## Inferring a flaw depth from the onset of chatter cracks

**Lecturer:** A diamond particle with a spherical tip of radius $R$ = 100 µm slides over silicon carbide. We record the normal load $P$ at which chatter cracks first open across the track, with three lubricants giving three friction coefficients $\mu$. The readings are made up for this exercise:

| Run | $\mu$ | $P$ (N) |
|---|---|---|
| 1 | 0.200 | 6.2 |
| 2 | 0.500 | 0.91 |
| 3 | 0.350 | 2.0 |

The standard errors are 3 % on each load, 0.005 on each $\mu$ and 5 % on $R$. Find the wafer's Poisson ratio $\nu$ and the depth $c$ of its surface flaws.

**Student:** From three loads? I don't even have a stiffness.

**Lecturer:** Take both bodies as isotropic and linearly elastic. The wafer is a model solid with an assumed Young's modulus $E$ = 400 GPa and an assumed toughness $K_{Ic}$ = 2.5 MPa m$^{1/2}$, with assumed errors of 5 % and 10 %. What we infer belongs to this model.

For diamond, the compiled values (Ioffe Institute) are $C_{11}$ = 1079, $C_{12}$ = 124 and $C_{44}$ = 578 GPa. The Voigt averages $\kappa=(C_{11}+2C_{12})/3$ and $G=(C_{11}-C_{12}+3C_{44})/5$ give the plane-strain modulus $M=4G(3\kappa+G)/(3\kappa+4G)$ = 1153 GPa, which we hold fixed. The contact modulus follows from $1/E^*=(1-\nu^2)/E+1/M$.

Assume a contact radius $a\ll R$ and a friction traction $\mu p$ that leaves Hertz's pressure $p=p_0\sqrt{1-r^2/a^2}$ unchanged. Then

$$a=\frac{\pi p_0R}{2E^*},\qquad P=\frac23\pi a^2p_0=\frac{\pi^3R^2p_0^3}{6E^{*2}}.$$

**Student:** That is compression. What pulls a crack open?

**Lecturer:** Count tension as positive. Hertz's radial stress at the rim is $(1-2\nu)p_0/3$, and friction adds to it. By Cerruti's solution, a forward force $Q$ at distance $\rho$ from a surface point, at bearing $\theta$ from the sliding direction, produces there a stress $Q[(1-2\nu)\cos\theta+3\nu\cos^3\theta]/(\pi\rho^2)$ along the track.

Seen from the trailing edge, $p=(p_0/a)\sqrt{2a\rho\cos\theta-\rho^2}$, so $\int p\,d\rho/\rho=\pi p_0\cos\theta$ along each chord. Put $Q=\mu p\,\rho\,d\rho\,d\theta$ and integrate over $|\theta|<\pi/2$. The total tension is

$$\sigma=Sp_0,\qquad S=\frac{1-2\nu}{3}+\frac{\pi\mu(4+\nu)}{8}.$$

Model the flaw as an edge crack across the track, long compared with $c$, short compared with $a$, and loaded uniformly by $\sigma$. Its stress intensity is $Y\sigma\sqrt{\pi c}$ with $Y$ = 1.12. It opens at $\sigma_c=K_{Ic}/(Y\sqrt{\pi c})$, so the critical load is

$$P=\frac{\pi^3R^2}{6E^{*2}}\left[\frac{K_{Ic}}{YS\sqrt{\pi c}}\right]^3.$$

**Student:** Then why assume the toughness? I could fit it too.

**Lecturer:** Toughness and depth enter through the single combination $\sigma_c$, so these loads cannot separate them. Take $\sigma_c$ to be the same in every run. Write $S_i=A_i+B_i\nu$, with $A_i=1/3+\pi\mu_i/2$ and $B_i=\pi\mu_i/8-2/3$. Since $PS^3$ is constant,

$$t=\left(\frac{P_1}{P_2}\right)^{1/3}=\frac{S_2}{S_1},\qquad \nu=\frac{A_2-tA_1}{tB_1-B_2}.$$

This gives $\nu$ = 0.17 and $E^*$ = 303 GPa. Run 1 then has $p_0$ = 22.3 GPa and $S_1$ = 0.548, so $\sigma_c$ = 12.2 GPa and $c=K_{Ic}^2/(\pi Y^2\sigma_c^2)$ = 10.6 nm.

**Student:** Two unknowns from two readings. That tests nothing.

**Lecturer:** Run 3 is the test. The model predicts 2.04 N, which agrees with the reading within its error.

Compare the flaw depths that the three readings imply, each plotted against a trial value of $\nu$ with $R$, $E$, $M$ and $K_{Ic}$ held fixed. One depth must serve all the runs: the curves of runs 1 and 2 cross at $\nu$ = 0.17 and $c$ = 10.6 nm. The curve of run 3, which we did not use in the fit, passes close to that crossing.

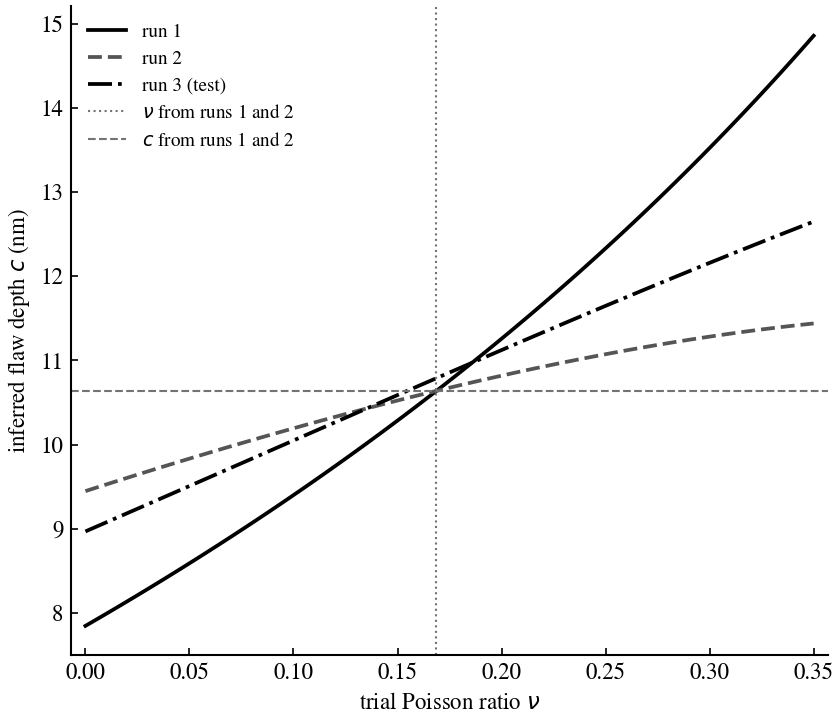

**Student:** But the inversion uses differences. Won't they amplify the errors?

**Lecturer:** Differentiate $\ln\sigma_c=\ln S_i+\ln p_{0,i}$ for each run:

$$\frac{\delta\sigma_c}{\sigma_c}=e_i+b_i\,\delta\nu+\frac23\left(\frac{\delta E^*}{E^*}-\frac{\delta R}{R}\right),$$

$$e_i=\frac{\delta P_i}{3P_i}+\frac{\pi(4+\nu)}{8S_i}\,\delta\mu_i,\qquad b_i=\frac{B_i}{S_i}.$$

Subtracting run 2 from run 1 gives

$$\delta\nu=\frac{e_1-e_2}{b_2-b_1}.$$

With $w=E^*(1-\nu^2)/E$, we also have $\delta E^*/E^*=w[\delta E/E+2\nu\,\delta\nu/(1-\nu^2)]$. Substitution yields

$$\frac{\delta\sigma_c}{\sigma_c}=(1-k)e_1+ke_2+\frac23\left(w\frac{\delta E}{E}-\frac{\delta R}{R}\right),$$

$$k=-\frac{b_1+4w\nu/[3(1-\nu^2)]}{b_2-b_1},\qquad \frac{\delta c}{c}=2\frac{\delta K_{Ic}}{K_{Ic}}-2\frac{\delta\sigma_c}{\sigma_c}.$$

Here $b_2-b_1$ = 0.62, $w$ = 0.74 and $k$ = 1.45. Take the input errors as independent and add them in quadrature. Then $e_1$ and $e_2$ have standard errors of 1.8 % and 1.3 %, and to first order

- $\nu$ = 0.17 ± 0.04,
- $\sigma_c$ = 12.2 ± 0.6 GPa,
- $c$ = 10.6 ± 2.3 nm.

The assumed toughness supplies 82 % of the variance of $c$.

**Student:** I still distrust the uniform stress. Is $c\ll a$ enough?

**Lecturer:** We can sharpen that condition. At a small distance $x$ inside the trailing edge, $p=p_0\sqrt{2x/a}$. To leading order in depth $z$ the edge is straight, and Flamant's line-load solution lowers the tension beneath it by

$$\Delta\sigma=\frac2\pi\int_0^\infty p\left[\frac{zx^2}{(x^2+z^2)^2}+\mu\left(\frac1x-\frac{x^3}{(x^2+z^2)^2}\right)\right]dx=\frac{3+5\mu}{2}\,p_0\sqrt{\frac za}.$$

Uniform loading therefore requires

$$\frac{\Delta\sigma(c)}{\sigma}=\frac{3+5\mu}{2S}\sqrt{\frac ca}\ll1.$$

Runs 1 and 2 have $a$ = 11.5 and 6.08 µm, and the larger of their two fractional drops at the flaw tip is 11 %. Our $c$ is the depth of the equivalent uniformly loaded flaw, and its error bar does not include this systematic drop.